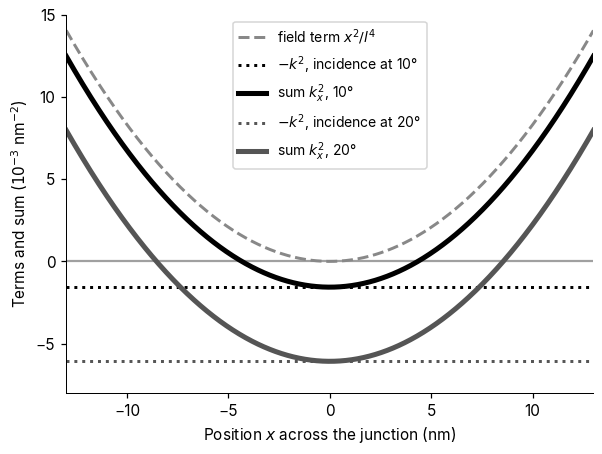

In a ballistic graphene p–n junction with a uniform field, an electron at the energy of the central neutrality point keeps its transverse wavenumber $k$. The solid curves show its squared longitudinal wavenumber, $k_x^2=x^2/l^4-k^2$, where $1/l^2$ is proportional to the potential slope. Transmission is $T=\exp(-2\int|k_x|\,dx)$, integrated over the region where $k_x^2<0$.

Take the dark grey solid curve (20°). The potential slope is doubled everywhere, with $k$ unchanged. What is $T$ now?

A. 0.015  
B. 0.12  
C. 0.35  
D. 0.59

**Answer: C.** Across the forbidden region $|k_x|$ traces a half-ellipse, so the exponent is $\pi|k|x_t$, with $x_t$ the distance from the centre to a zero crossing. The curve's minimum gives $|k|\approx\sqrt{6.1\times10^{-3}}\approx0.078\ \text{nm}^{-1}$; with $x_t$ read from the figure, the exponent is about 2.1. Doubling the slope leaves the minimum in place but halves $x_t$. The exponent falls to about 1.05, and $T\approx0.35$.

- **A** doubles the exponent, but a stronger field narrows the barrier.
- **B** is the transmission of the curve as drawn, with its crossings left in place.
- **D** quarters $x_t$. The field term does become four times larger at each $x$, but the crossing shifts only by the square root of that factor.